# Spin Hall channel thickness: least current or least energy

## Question and model

I want the thickness $t$ of a spin Hall write channel that switches a magnet with the least current, and the thickness that does it with the least Joule energy. The smallest model I can use has one spin polarisation, one coordinate $z$ across the channel and two basis functions, $\cosh(z/\lambda)$ and $\sinh(z/\lambda)$, where $\lambda$ is the spin diffusion length.

The channel fills $0\le z\le t$. A charge current of uniform density $J$ flows along its length $L$, its width is $w$, and the magnet sits at $z=t$. My premises are:

- The resistivity $\rho=1/\sigma$, the spin Hall ratio $\theta$ and $\lambda$ do not depend on $t$.
- All charge current stays in the channel, so there is no shunting through the magnet.
- The free surface at $z=0$ passes no spin current.
- The magnet is a perfect sink for the arriving spin, so the spin voltage vanishes at $z=t$.
- Switching sets in when the spin current density entering the magnet reaches a value $J_{\rm th}$ that does not depend on $t$.
- The pulse length $\tau$ is fixed.

Conventions: I count the spin current density in charge units, $J_s=J_\uparrow-J_\downarrow$, positive towards the magnet. The spin voltage is $V_s=(V_\uparrow-V_\downarrow)/2$, where $V_{\uparrow,\downarrow}$ are the electrochemical potentials divided by the carrier charge. I choose the spin axis so that $\theta J>0$.

## Solving for the spin current

The spin current is the spin Hall source plus diffusion, and its divergence is set by spin relaxation:

$$J_s=\theta J-\sigma\frac{dV_s}{dz},\qquad \frac{dJ_s}{dz}=-\frac{\sigma V_s}{\lambda^2}.$$

Since $\theta J$ is uniform, the two equations combine to $V_s''=V_s/\lambda^2$. I therefore write

$$V_s=A\cosh\frac z\lambda+B\sinh\frac z\lambda .$$

The condition $J_s(0)=0$ gives $B=\theta J\lambda/\sigma$. The condition $V_s(t)=0$ gives $A=-B\tanh(t/\lambda)$. Hence

$$V_s(z)=-\frac{\theta J\lambda}{\sigma}\,\frac{\sinh[(t-z)/\lambda]}{\cosh(t/\lambda)},\qquad
J_s(z)=\theta J\left[1-\frac{\cosh[(t-z)/\lambda]}{\cosh(t/\lambda)}\right].$$

At the magnet, with $x=t/\lambda$,

$$J_s(t)=\theta J\,\eta(x),\qquad \eta(x)=1-\operatorname{sech}x .$$

The subtracted term is the diffusive backflow driven by the gradient of the spin voltage.

I can check this by a second route. Integrating the relaxation equation from the free surface, where $J_s=0$, gives

$$J_s(t)=-\frac{\sigma}{\lambda^2}\int_0^t V_s\,dz=\frac{\theta J}{\cosh x}\int_0^x\sinh(x-u)\,du=\theta J\,\frac{\cosh x-1}{\cosh x},$$

which is the same result.

## The two costs

At threshold $J=J_{\rm th}/(\theta\eta)$. The current is $I=wtJ$ and the channel resistance is $\rho L/(wt)$, so

$$I=\frac{w\lambda J_{\rm th}}{\theta}\,\frac{x}{\eta(x)},\qquad
E=I^2\frac{\rho L}{wt}\tau=\rho L w\lambda\tau\left(\frac{J_{\rm th}}{\theta}\right)^2\frac{x}{\eta(x)^2}.$$

Both costs have the form $F_n(x)=x/\eta^n$, with $n=1$ for current and $n=2$ for energy.

The ends of the range show why a minimum exists. For $x\to0$, $\eta\simeq x^2/2$, so $F_1\simeq2/x$ and $F_2\simeq4/x^3$: backflow cancels the source to leading order and both costs diverge. For $x\to\infty$, $\eta\to1$ and both costs grow as $x$: added metal carries current while the efficiency has saturated.

## General statement: a condition on the logarithmic slope

Before inserting the sech, I keep $\eta$ as any positive differentiable efficiency and define its logarithmic slope

$$\varepsilon(x)=\frac{d\ln\eta}{d\ln x}.$$

Then

$$\frac{d\ln F_n}{d\ln x}=1-n\,\varepsilon(x).$$

An interior minimum of the current therefore needs $\varepsilon=1$, and an interior minimum of the energy needs $\varepsilon=1/2$. To first order, a small fractional increase of thickness raises the cross-section by that fraction and lowers the threshold density by $\varepsilon$ times that fraction. The density enters the current once and the energy twice, which is where the two conditions part.

## What the two-function model adds

For $\eta=1-\operatorname{sech}x$,

$$\varepsilon(x)=\frac{x\tanh x}{\cosh x-1}=\frac{x}{h(x)},\qquad h(x)=\sinh x-\tanh\frac x2 .$$

The second form follows from $(\cosh x-1)/\sinh x=\tanh(x/2)$ and $\cosh x\,\tanh(x/2)=\sinh x-\tanh(x/2)$.

To count the minima I differentiate twice:

$$h''(x)=\sinh x+\tfrac12\tanh\frac x2\,\operatorname{sech}^2\frac x2>0\quad(x>0).$$

So $h$ is strictly convex, with $h(0)=0$ and $h'(0)=1/2$. It follows that $h(x)/x$ rises strictly from $1/2$ to infinity, and $\varepsilon$ falls strictly from 2 to 0. Each of the values 1 and $1/2$ is crossed once. Below the crossing $F_n$ decreases and above it $F_n$ increases, so each stationary point is the global minimum.

The two conditions are

$$\sinh x-\tanh\frac x2=x\quad\text{(current)},\qquad
\sinh x-\tanh\frac x2=2x\quad\text{(energy)}.$$

Their positive roots are

- least current: $t_I/\lambda=$ 1.51
- least energy: $t_E/\lambda=$ 2.45

The profile and both costs are in closed form; each optimum is the single positive root of a transcendental equation. These two ratios contain no material parameter. The order $t_I<t_E$ follows from the fall of $\varepsilon$.

## Numbers for a model write line

I take a model channel of the β-Ta kind with an assumed spin diffusion length $\lambda=$ 1.8 nm. The other assumed parameters are:

- spin Hall ratio $\theta=$ 0.15 in magnitude
- resistivity $\rho=$ 2 × 10⁻⁶ Ω m
- threshold spin current density $J_{\rm th}=$ 2 × 10¹⁰ A/m²

The line has width $w=$ 50 nm and length $L=$ 100 nm, and the pulse lasts $\tau=$ 1 ns. The results below belong to this model.

| Quantity | Least current | Least energy |
|---|---:|---:|
| Thickness (nm) | 2.71 | 4.41 |
| Efficiency factor $\eta$ | 0.577 | 0.828 |
| Charge current density (A/m²) | 2.31 × 10¹¹ | 1.61 × 10¹¹ |
| Threshold current (mA) | 0.0313 | 0.0355 |
| Channel resistance (Ω) | 1480 | 908 |
| Write energy (J) | 1.45 × 10⁻¹⁵ | 1.14 × 10⁻¹⁵ |

Moving from the current optimum to the energy optimum raises the current by 13.3 percent. Moving the other way raises the energy by 26.7 percent. Both percentages depend on the two roots alone, because the prefactors of $I$ and $E$ cancel in the ratios.

Between $t_I$ and $t_E$ a thicker channel needs more current and less energy. Below $t_I$ both costs fall with thickness, and above $t_E$ both rise. If these two costs are the whole criterion, the best compromise therefore lies in the interval $t_I\le t\le t_E$.

How much does a channel of the wrong thickness cost? The plot shows $I$ and $E$ of the bare channel, each divided by its own minimum, against $t/\lambda$, with $\lambda$, $\rho$, $\theta$, $J_{\rm th}$, $w$, $L$ and $\tau$ held fixed. A channel that is too thin is punished mainly in energy: at $t=\lambda$ the energy is 2.26 times its minimum, the current only 1.09 times.

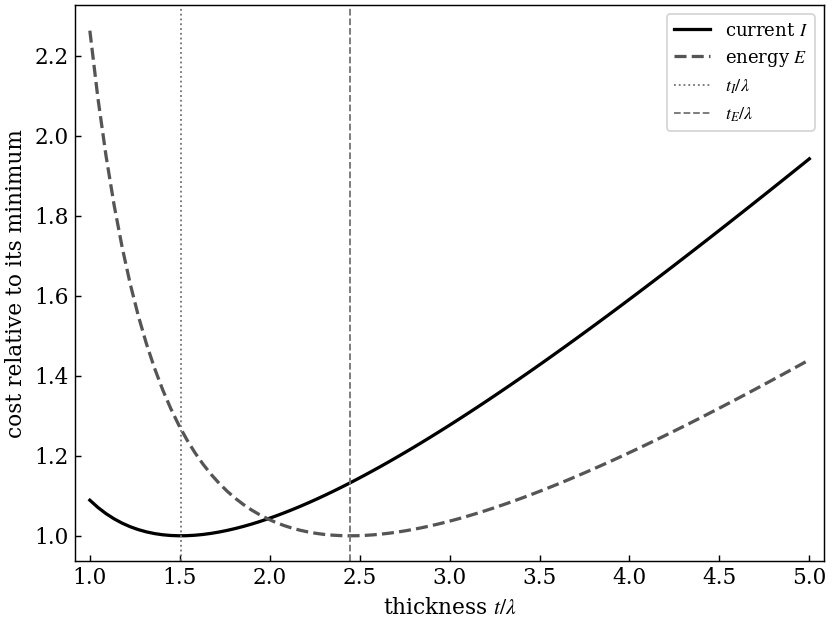

## Adding a series resistance

I now let the write current also pass through a driver with a fixed series resistance $R_s$, and count its Joule heat too. With

$$r=\frac{R_s w\lambda}{\rho L},$$

the total energy is

$$E_{\rm tot}=I^2\left(\frac{\rho L}{wt}+R_s\right)\tau\ \propto\ \frac{x+r x^2}{\eta(x)^2}.$$

Setting its logarithmic derivative to zero gives

$$\varepsilon(x)=\frac{1+2rx}{2(1+rx)} .$$

The right side equals $1-1/[2(1+rx)]$, which rises with $x$ for $r>0$, while $\varepsilon$ falls. There is one crossing. At that crossing the right side lies between $1/2$ and 1, so the optimum lies between $t_I$ and $t_E$. For $r\to0$ it goes to the energy optimum of the bare channel. For $r\to\infty$ it goes to the current optimum, since the driver's heat is proportional to $I^2$.

With an assumed $R_s=$ 1000 Ω I get $r=$ 0.450 and an optimum at $t/\lambda=$ 1.93, which is 3.48 nm in the model line.

## Comparison

The general statement fixes the slopes, $\varepsilon=1$ for current and $\varepsilon=1/2$ for energy, for any positive differentiable efficiency with interior minima. The two-function model supplies the efficiency $1-\operatorname{sech}(t/\lambda)$, proves that each minimum is unique, and turns the slopes into thicknesses of 1.51 $\lambda$ and 2.45 $\lambda$. These hold under the premises listed at the start: constant $\rho$, $\theta$ and $\lambda$, a perfect spin sink, a fixed spin current threshold, fixed width, length and pulse length, and no shunting. The energy value also takes the channel's own heat as the energy to be minimised.